Question: Where do the dynamic exponents of model H come from?

I describe steam near its critical point by model H: a conserved order parameter ψ is carried along by the transverse part of the fluid velocity. The conductivity of the order parameter grows as λ ∝ ξ^x_λ and the shear viscosity as η ∝ ξ^x_η, where ξ is the correlation length. I would like to understand

x_λ + x_η = 4 − d − η_c and z = d + x_η,

and the lowest-order value x_η = 8/(15π²) in three dimensions. Is there a model with a handful of modes in which the two relations can be solved in closed form, with numbers?

Answer

Yes: three modes per length scale are enough. Both relations come out exactly, because one and the same dimensionless coupling feeds λ and η. The value 8/(15π²) needs the geometry of three-dimensional wave vectors, so I derive it separately and compare at the end.

Conventions. d is the dimension and η_c the static exponent, so that the susceptibility on length scale L ≤ ξ is χ(L) ∝ L^(2−η_c). The diffusion coefficient is D = λ/χ. The relaxation rate on scale L is Γ = D/L², and z is defined by Γ ∝ L^(−z). At L = ξ this gives the critical slowing down.

1. The three-mode model

Take lengths L_n = 2ⁿ L_0 and blocks of volume V_n = L_n^d. The cascade ends when L_n reaches ξ. Each level holds

• one shear velocity u, with energy V_n ρu²/2 (ρ is the mass density) and relaxation rate η_n/(ρL_n²);
• two order-parameter amplitudes a and b, with energies V_n a²/(2χ_n) and V_n b²/(2χ_n) and relaxation rate Γ_n = λ_n/(χ_n L_n²).

All three are independent Gaussian variables with exponential decay (Ornstein–Uhlenbeck processes). The levels communicate by one rule: the zero-frequency transport produced on level n is added to λ_n and η_n, and the sums are λ_(n+1) and η_(n+1).

Step 1: the velocity raises λ. Equipartition gives ⟨u²⟩ = k_BT/(ρV_n). Let u sweep the order parameter bodily along. At long times the displacement has variance 2t⟨u²⟩/(relaxation rate), which is diffusion with

ΔD = ⟨u²⟩ ρL_n²/η_n = k_BT L_n^(2−d)/η_n.

The density ρ has cancelled. Since λ = χD,

Δλ = k_BT χ_n L_n^(2−d)/η_n.

Step 2: the order parameter raises η. Let the pair exert the shear stress σ = c ab/χ_n, with c a pure number. Equipartition gives ⟨a²⟩ = ⟨b²⟩ = k_BT χ_n/V_n, and the product ab decays at rate 2Γ_n. The Green–Kubo formula then gives

Δη = (V_n/k_BT) ∫₀^∞ ⟨σ(t)σ(0)⟩ dt = (c²/2) k_BT χ_n L_n^(2−d)/λ_n.

Step 3: one coupling governs both. Define

f_n = k_BT χ_n L_n^(2−d)/(λ_n η_n), B = c²/2, e = 4 − d − η_c.

Then

λ_(n+1) = λ_n (1 + f_n),
η_(n+1) = η_n (1 + B f_n),
f_(n+1) = 2^e f_n / [(1 + f_n)(1 + B f_n)].

The factor 2^e comes from χL^(2−d) ∝ L^(4−d−η_c).

2. Closed solution

For e > 0 and B > 0 the recursion has one positive fixed point f*, given by

(1 + f*)(1 + B f*) = 2^e,

f* = { −(1 + B) + √[(1 + B)² + 4B(2^e − 1)] } / (2B).

Every positive starting value leads there. The slope of the map in the variable ln f is

1/(1 + f) + 1/(1 + Bf) − 1,

which lies strictly between −1 and 1 for f > 0. The distance of ln f from ln f* therefore shrinks at each step, and for a continuous map this forces convergence.

At the fixed point each doubling of L multiplies λ by 1 + f* and η by 1 + Bf*. Hence

x_λ = log₂(1 + f*), x_η = log₂(1 + Bf*).

Adding them and using the fixed-point equation gives

x_λ + x_η = 4 − d − η_c.

The number c has dropped out of the sum; it decides how the sum is shared. For the rate, Γ = λ/(χL²) ∝ L^(x_λ − 4 + η_c), so

z = 4 − η_c − x_λ = d + x_η.

A check on the roles: for c = 0 the viscosity stays constant, and the recursion gives f* = 2^e − 1, x_η = 0, x_λ = e and z = d.

The exponents at the fixed point, x_λ and x_η, are plotted with their sum against c, for d = 3 and an assumed η_c = 0.04. As c grows, x_λ falls and x_η rises, and the two curves cross at c = 1.41, where B = 1. Their sum stays at 4 − d − η_c throughout.

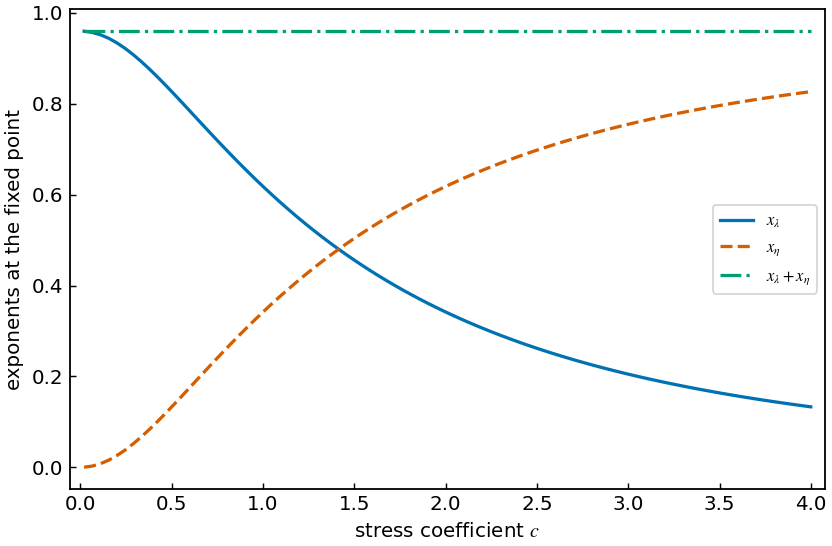

3. Numbers

Take a model fluid standing in for near-critical steam, with d = 3. All its parameters are assumed: temperature 650 K, starting length L_0 = 1 nm, starting viscosity 4 × 10⁻⁵ Pa s, starting diffusion coefficient 5 × 10⁻⁷ m²/s, η_c = 0.04 and c = 0.3.

In three dimensions f_n = k_BT/(D_n η_n L_n), so the start is f_0 = 0.449. The recursion gives the following, where the exponents are the local ones, log₂(1 + f_n) and log₂(1 + Bf_n):

n = 0: f = 0.449, local x_λ = 0.535, local x_η = 0.0288
n = 2: f = 0.704, local x_λ = 0.769, local x_η = 0.0450
n = 4: f = 0.823, local x_λ = 0.866, local x_η = 0.0525
n = 6: f = 0.859, local x_λ = 0.895, local x_η = 0.0547
n = 8: f = 0.869, local x_λ = 0.902, local x_η = 0.0553
Fixed point: f* = 0.872, x_λ = 0.904, x_η = 0.0555

At n = 8 the coupling is within 1 percent of f*. The fixed-point exponents add up to 0.960, which is 4 − 3 − η_c, and z = 3.0555.

If ξ equals L_8 = 256 nm, the viscosity has risen by a factor 1.30, the diffusion coefficient has fallen to 7.77 × 10⁻¹⁰ m²/s, and the relaxation time ξ²/D is 8.44 × 10⁻⁵ s. At the fixed point, each further doubling of ξ multiplies this time by 2^z = 8.31.

4. The same argument for full model H

The equations are

∂ψ/∂t = −v·∇ψ + λ∇²μ + noise,
ρ ∂v/∂t = transverse part of [−ψ∇μ + η∇²v] + noise,

where μ is the functional derivative of the static free energy with respect to ψ, and the noises obey the fluctuation–dissipation theorem.

Galilean invariance fixes the coefficient of v·∇ψ at 1 on every scale. The kinetic energy ρv²/2 is separate from the free energy of ψ, so it fixes the equal-time velocity fluctuations. Take as further premises that the statics are at their fixed point, and that the velocity relaxes so fast that its inertia drops out. The remaining coupling is then f = k_BTχL^(2−d)/(λη), as before. Writing X_λ(f) and X_η(f) for the logarithmic growth rates of λ and η with L,

d ln f/d ln L = 4 − d − η_c − X_λ(f) − X_η(f).

If f tends to a finite, non-zero fixed point, the right-hand side vanishes there. That is the sum rule, and z = d + x_η follows as in section 2. The three-mode model replaces the unknown functions X_λ and X_η by two explicit ones.

5. Where 8/(15π²) comes from

Now set d = 3 and η_c = 0, and work at wave numbers 1/ξ ≪ k < Q, with Q a fixed upper cutoff. The order parameter is taken as Gaussian with gradient energy (K/2)(∇ψ)², so its structure factor is S_k = k_BT/(Kk²). Advection is taken to carry all of its decay.

Decay rate of ψ. The time integral of the velocity correlation at wave vector q is k_BT/(ηq²) times the transverse projector. Factorising the correlation of the advection term v·∇ψ, with η held constant, gives

Γ_k = (k_BT/η) ∫ d³q/(2π)³ (S_|k−q|/S_k) k² sin²θ/q²,

with θ the angle between k and q. Insert S_|k−q|/S_k = k²/|k−q|² and use

∫₀^∞ dq/(q² − 2kq cos θ + k²) = (π − θ)/(k sin θ).

What remains is

Γ_k = [k_BT k³/(4π²η)] ∫₀^π (π − θ) sin²θ dθ = k_BT k³/(16η),

because the angular integral equals π²/4.

Viscosity. The shear stress is K ∂_xψ ∂_yψ up to a sign. For the pair ±k, write ψ = a cos(k·r) + b sin(k·r), where a and b have variance 2S_k/V. The volume average of ∂_xψ ∂_yψ is k_x k_y (a² + b²)/2. Its variance is 4k_x²k_y²S_k²/V², and its fluctuation decays at rate 2Γ_k. Summing over pairs in the Green–Kubo formula,

Δη = (K²/k_BT) ∫ d³k/(2π)³ k_x²k_y² S_k²/Γ_k = k_BT ∫ d³k/(2π)³ k_x²k_y²/(k⁴Γ_k).

The average of k_x²k_y²/k⁴ over directions is 1/15. With the rate found above and the lower cutoff 1/ξ,

Δη = [16η/(30π²)] ∫ dk/k = [8/(15π²)] η ln(Qξ).

Applying this shell by shell, with the current η on the right, gives dη/d ln ξ = x_η η. So η ∝ ξ^x_η with

x_η = 8/(15π²) = 0.0540.

The sum rule then gives x_λ = 1 − x_η = 0.9460, and z = 3 + x_η = 3.0540.

6. Comparison

Sum of exponents: 4 − d − η_c in model H under the premises of section 4, and the same in the three-mode model for every c.

Dynamic exponent: z = d + x_η in both.

Viscosity exponent: 0.0555 in the three-mode model with the assumed c and η_c, and 0.0540 from the three-dimensional integrals with η_c = 0.

In the three-mode model x_η depends on c and η_c, through B and f*. With η_c = 0, the choice

c² = 2(2^x_η − 1)/(2^(1−x_η) − 1), x_η = 8/(15π²),

that is c = 0.287, makes the three-mode model reproduce the lowest-order exponents. The sum rule and z = d + x_η need no such adjustment.